Recombination-limited hydrogen release from a thin foil

Result

A foil of thickness L holds dissolved hydrogen atoms at the uniform concentration c(t). Each face releases K c² hydrogen molecules per unit area and time. Then

c(t) = c₀ / (1 + 4·K c₀ t / L),

and the molecular flux from each face tends to L² / (16·K t²) at long times. The initial concentration c₀ has dropped out of this limit. The sections below derive both statements, bound the error made by treating the concentration as uniform, and extend the result to a changing temperature.

1. Premises and conventions

Geometry. The foil is a flat slab with two identical faces. Release through its edges is left out, so all quantities depend on depth and time alone.

Concentration. c counts hydrogen atoms per unit volume, in m⁻³. At t = 0 it has the value c₀ > 0 at every depth.

Surface law. Two atoms combine at a face and leave as one H₂ molecule. The molecular flux from one face is

J = K c²,     (1)

where c is taken just inside the face. J counts molecules per unit area and time, in m⁻² s⁻¹, so K has the unit m⁴/s. Directly after a number, K denotes the kelvin; in products such as 4·K it is the coefficient in (1).

Surroundings. No hydrogen enters the foil from the gas, and none is created or permanently trapped inside it.

Temperature. It is constant, and K is therefore constant, until section 8.

Uniformity. Diffusion keeps c equal at all depths. Section 7 replaces this premise by the diffusion equation and derives how far the results can shift.

The factor 2 between atoms and molecules needs care. If a coefficient K′ is defined through the atomic flux, K′c² atoms per area and time, then K′ = 2·K, because each molecule carries two atoms. Every formula below uses K as defined in (1).

2. The atom balance

Consider a piece of foil with face area A. Its volume is A L, so it holds N = A L c atoms.

One face releases A K c² molecules per unit time. The two faces together release 2·A K c² molecules. Each molecule removes two atoms, so the loss of atoms per unit time is 4·A K c²:

d(A L c)/dt = −4·A K c².

A and L are constant. Division by A L gives

dc/dt = −(4·K/L) c².     (2)

The 4 is the product of two faces and two atoms per molecule. If one face were sealed, the same count would give 2 in place of 4.

3. Solving for the concentration

While c is positive, both sides of (2) can be divided by −c²:

−(1/c²) dc/dt = 4·K/L.

By the chain rule the left side is the time derivative of 1/c. Hence

d(1/c)/dt = 4·K/L.     (3)

The right side is constant. Integration from 0 to t, with c(0) = c₀, gives

1/c(t) = 1/c₀ + 4·K t / L.     (4)

The right side is positive and finite at every t ≥ 0, so c stays positive and the division was allowed throughout. Taking the reciprocal and multiplying numerator and denominator by c₀ yields

c(t) = c₀ / (1 + 4·K c₀ t / L).     (5)

It is convenient to define a time t_h and a dimensionless time τ:

t_h = L / (4·K c₀),     τ = t/t_h = 4·K c₀ t / L.     (6)

Then c = c₀/(1 + τ). At t = t_h the denominator equals 2, so t_h is the time after which half of the hydrogen has left. A second halving requires 1 + τ = 4, or t = 3 t_h. It therefore takes 2 t_h, twice as long as the first.

4. The flux and its long-time limit

Insert (5) into the surface law (1):

J(t) = K c₀² / (1 + τ)².     (7)

To expose the limit, use K c₀ = L/(4 t_h), which follows from (6). This gives c₀ = L/(4·K t_h) and therefore K c₀² = L²/(16·K t_h²). Since t_h (1 + τ) = t_h + t, equation (7) becomes

J(t) = L² / [16·K (t + t_h)²].     (8)

The initial concentration now appears solely through t_h. Multiply (8) by t² and let t grow:

t² J(t) = [L²/(16·K)] · [t/(t + t_h)]² → L²/(16·K),

because t/(t + t_h) tends to 1 for fixed t_h. The long-time form is thus

J∞(t) = L² / (16·K t²).     (9)

This is the molecular flux from one face. Both faces together give 2·J∞, and the corresponding atomic flux from one face is also 2·J∞.

The approach to the limit follows from the ratio of (9) to (8):

J∞/J = (1 + 1/τ)².     (10)

The ratio exceeds 1 at every finite time, so J∞ is an upper bound on the flux of the uniform model for every c₀. The long-time form overestimates J by at most a fraction δ when (1 + 1/τ)² ≤ 1 + δ. Taking the positive root and solving for τ gives

τ ≥ 1/[√(1 + δ) − 1].     (11)

Independence of c₀ thus has a definite meaning. Foils with different starting concentrations obey the same curve (8), displaced in time by their different t_h. Once t is large compared with each t_h, the displacement no longer matters in the ratio of their fluxes.

5. Check against the stored hydrogen

The initial content per unit face area is c₀L atoms, which can form c₀L/2 molecules. By symmetry, each face must eventually release c₀L/4 molecules per unit area.

Integrate (7) over all times, using dt = t_h dτ:

∫₀^∞ J dt = K c₀² t_h ∫₀^∞ dτ/(1 + τ)².

The last integral equals 1, since −1/(1 + τ) is an antiderivative of its integrand. With t_h from (6),

∫₀^∞ J dt = K c₀² · L/(4·K c₀) = c₀L/4.

This agrees with the count of stored atoms. A missing factor 2 for the faces or for the atoms in a molecule would spoil the agreement.

The integral of the long-time form (9) down to t = 0 diverges. Form (9) therefore cannot describe the whole release; the shift t_h in (8) keeps the total finite.

6. Reading the solution

Slope on logarithmic axes

From (7), ln J = ln(K c₀²) − 2 ln(1 + τ). Differentiation with respect to ln t, which equals t d/dt = τ d/dτ, gives

d ln J/d ln t = −2τ/(1 + τ).     (12)

The slope starts at 0, equals −1 at t = t_h and tends to −2. A local slope of −1 thus occurs inside this model as a point of passage between the initial plateau and the final power law.

A straight-line plot

The surface law gives 1/√J = 1/(√K c). Insert (4):

1/√J = 1/(√K c₀) + (4√K/L) t.     (13)

A plot of 1/√J against t is a straight line. Call its slope s and its intercept b. Then s = 4√K/L gives

K = (sL/4)².

The intercept gives c₀ = 1/(√K b), and insertion of √K = sL/4 turns this into

c₀ = 4/(s L b).

The flux history in the uniform model therefore determines both K and c₀, provided that J is the molecular flux from one face. In the limit (9) the intercept is lost against the growing term, and K is the one parameter that remains.

Time needed for a target flux

Let J* be a target with 0 < J* ≤ K c₀². At the required time t* the concentration is √(J*/K), by (1). Insert it into (4) and solve for time:

t* = (L/4) [1/√(K J*) − 1/(K c₀)].     (14)

When the second term is small against the first, reducing the target by a factor of 100 lengthens the required time by a factor of 10.

A larger K can raise or lower the flux

Hold c₀, L and t fixed and differentiate (7) with respect to K. Since τ is proportional to K,

∂J/∂K = c₀² (1 − τ)/(1 + τ)³.     (15)

For τ < 1 a larger K raises the flux, because the foil still holds most of its hydrogen. For τ > 1 a larger K lowers the flux, because the foil has been emptied further. At τ = 1, where K = L/(4c₀t), the flux has its maximum with respect to K:

J_max = K c₀²/4 = c₀L/(16·t).     (16)

For a known initial content and a chosen time, (16) bounds the flux from one face whatever the value of K.

7. How uniform must the concentration be?

Now drop the premise of uniformity. Let x be the distance from the midplane, so that the faces lie at x = ±L/2. With a constant diffusion coefficient D > 0, the concentration obeys

∂c/∂t = D ∂²c/∂x².     (17)

At x = L/2 the atomic flux arriving from inside equals the atomic flux leaving:

−D ∂c/∂x = 2·K c_s²,     (18)

where c_s is the concentration at the face. The start is uniform, c = c₀. The midplane is a plane of symmetry, so ∂c/∂x = 0 at x = 0.

Step 1: c never rises. By the maximum principle for the diffusion equation, a value above c₀ would require a maximum at a face. There the outward slope would have to be positive by the Hopf lemma, but (18) makes it zero or negative. Hence c ≤ c₀.

Next compare the solution with itself a time h later. The difference w(x,t) = c(x,t) − c(x,t+h) obeys (17) and starts with w ≥ 0. Subtracting the two versions of (18) gives, at the face,

−D ∂w/∂x = 2·K [c(t) + c(t+h)] w.

The bracket is not negative, since concentrations are not negative. If w became negative, its negative minimum would lie at a face. The Hopf lemma would then make the left side positive, while the right side would be zero or negative. This is a contradiction, so w ≥ 0 for every h > 0. Therefore ∂c/∂t ≤ 0 at every depth.

Step 2: the spread in depth is bounded. By (17), ∂²c/∂x² ≤ 0. The quantity −D ∂c/∂x thus rises from 0 at the midplane to 2·Kc_s² at the face. Let c_m be the midplane concentration. Integrating the slope over the distance L/2 gives

0 ≤ c_m − c_s ≤ (L/2)(2·Kc_s²/D) = K L c_s²/D.     (19)

If ∂c/∂t has the same value at all depths, the flux rises linearly with x and its mean is half its final value. The difference c_m − c_s is then K L c_s²/(2D), half the bound.

Define

ε = K L c₀/D.     (20)

Because c_s ≤ c₀, equation (19) implies c_m ≤ (1 + ε)c_s. The mean concentration c̄ lies between c_s and c_m, so

c_s ≤ c̄ ≤ (1 + ε)c_s.     (21)

Step 3: the mean concentration is bounded. The atom balance of section 2 still holds if the content is written with c̄ and the release with c_s:

dc̄/dt = −(4·K/L)c_s²,     d(1/c̄)/dt = (4·K/L)(c_s/c̄)².     (22)

By (21), (c_s/c̄)² lies between 1/(1 + ε)² and 1. Integration of the second equation in (22) gives

c₀/(1 + τ) ≤ c̄ ≤ c₀/[1 + τ/(1 + ε)²].     (23)

The lower bound is the uniform solution (5).

Step 4: the flux is bounded. The flux with diffusion is J_D = Kc_s². From (21) and (23),

J_D ≥ Kc̄²/(1 + ε)² ≥ J/(1 + ε)²,

where J is the uniform result (7). For the other side, J_D ≤ Kc̄². The upper bound in (23) can be written as c₀(1 + ε)²/[(1 + ε)² + τ], which is at most (1 + ε)²c₀/(1 + τ). Therefore

J/(1 + ε)² ≤ J_D ≤ (1 + ε)⁴ J.     (24)

The uniform result is recovered as ε → 0. This makes the condition K L c₀/D ≪ 1 a derived criterion for uniformity.

Step 5: the limit survives finite diffusion. By (23), c̄ tends to zero, and so does c_s. Equation (19) gives c_m ≤ c_s(1 + KLc_s/D), so c_s/c̄ tends to 1. The rate d(1/c̄)/dt in (22) then tends to 4·K/L. The time average of a quantity that approaches a limit approaches the same limit, so 1/(c̄t) → 4·K/L. Hence

t²J_D = K(c_s t)² → K[L/(4·K)]² = L²/(16·K).

Under the premises of this section, the long-time law (9) holds for every positive D. A small ε makes the uniform formula accurate at all times; a larger ε can delay the approach to the long-time law.

8. Bakeout with a changing temperature

Return to a uniform concentration, but let the temperature and therefore K vary with time. The balance behind (3) holds at each instant. Integration now gives

1/c(t) = 1/c₀ + (4/L) ∫₀ᵗ K(t′) dt′.     (25)

The integral of K measures the effect of the whole temperature history. Different histories with the same integral leave the same concentration in the foil.

Suppose a bake of duration t_b has the constant coefficient K_b. The foil is then brought to a working temperature with coefficient K_w, and the release during the change is left out. The concentration after the bake is

c_b = 1/(1/c₀ + 4·K_b t_b/L),

and the flux at the start of the working stage is K_w c_b². For a bake long compared with L/(4·K_b c₀), c_b tends to L/(4·K_b t_b), so

J_w → K_w L²/(16·K_b² t_b²).     (26)

In this limit, doubling the bake time reduces the later flux by a factor of 4. Doubling K_b at fixed K_w and t_b has the same effect.

9. Numerical illustration: a foil at 600 K

Take a model foil with the thickness L = 0.2 mm and temperature 600 K of a stainless steel foil under bakeout. The following parameters are assumed at this temperature:

K = 5 × 10⁻³⁵ m⁴/s
D = 10⁻¹⁰ m²/s
c₀ = 3 × 10²⁵ m⁻³

The results are those of the model and do not characterise a particular steel.

Uniformity. Equation (20) gives ε = 0.00300. By (24), the flux with diffusion lies between 0.9940 and 1.012 times the uniform result.

Time scale. Equation (6) gives t_h = 3.33 × 10⁴ s. The initial flux from each face is Kc₀² = 4.50 × 10¹⁶ m⁻² s⁻¹.

State after the bake. Choose a bake time of t = 4 × 10⁵ s. Then:

τ = 12
c = 2.31 × 10²⁴ m⁻³
J = 2.66 × 10¹⁴ m⁻² s⁻¹ from each face
J∞ = 3.12 × 10¹⁴ m⁻² s⁻¹ from each face

The foil has released 92.3 percent of its initial hydrogen. The ratio J∞/J is 1.17, in accordance with (10). For the long-time form to overestimate the flux by at most 10 percent, (11) requires a time of 6.83 × 10⁵ s.

Effect of the initial concentration. Double c₀ and keep K, L and t unchanged. The initial flux becomes 4 times as large. At the chosen bake time, however, the flux is 2.88 × 10¹⁴ m⁻² s⁻¹, which is 1.08 times the value for the original concentration.

The step from the full flux (8) to its long-time limit (9) is plotted for the initial concentration c₀ = 3 × 10²⁵ m⁻³, for ten times this value and for one tenth of it, with L = 0.2 mm and K = 5 × 10⁻³⁵ m⁴/s held fixed. The three flux curves start far apart and approach the common line J∞ from below, the one with the lowest initial concentration last.

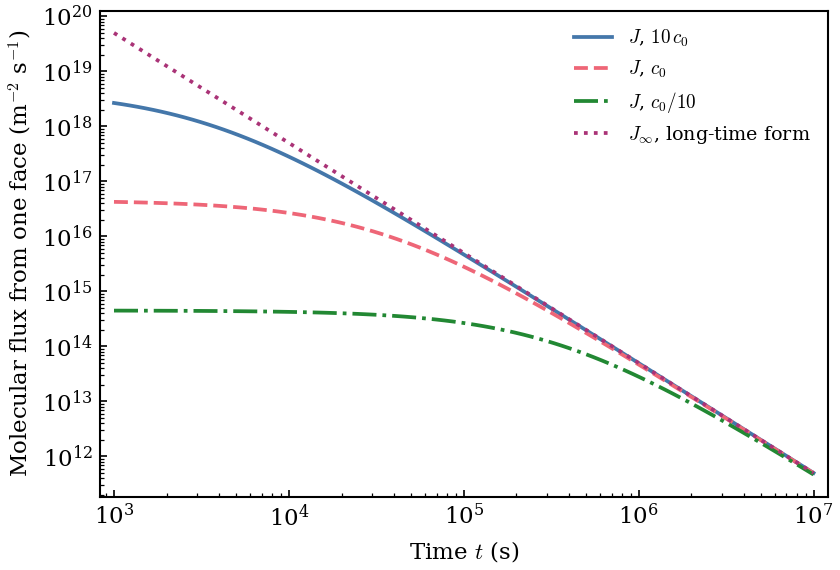

Gas load. By the ideal gas law, J molecules per area and time correspond to the throughput q = J k_B T per area when the gas is counted at temperature T. At the foil temperature, each face of the original foil delivers q = 2.21 × 10⁻⁶ Pa m/s after the bake.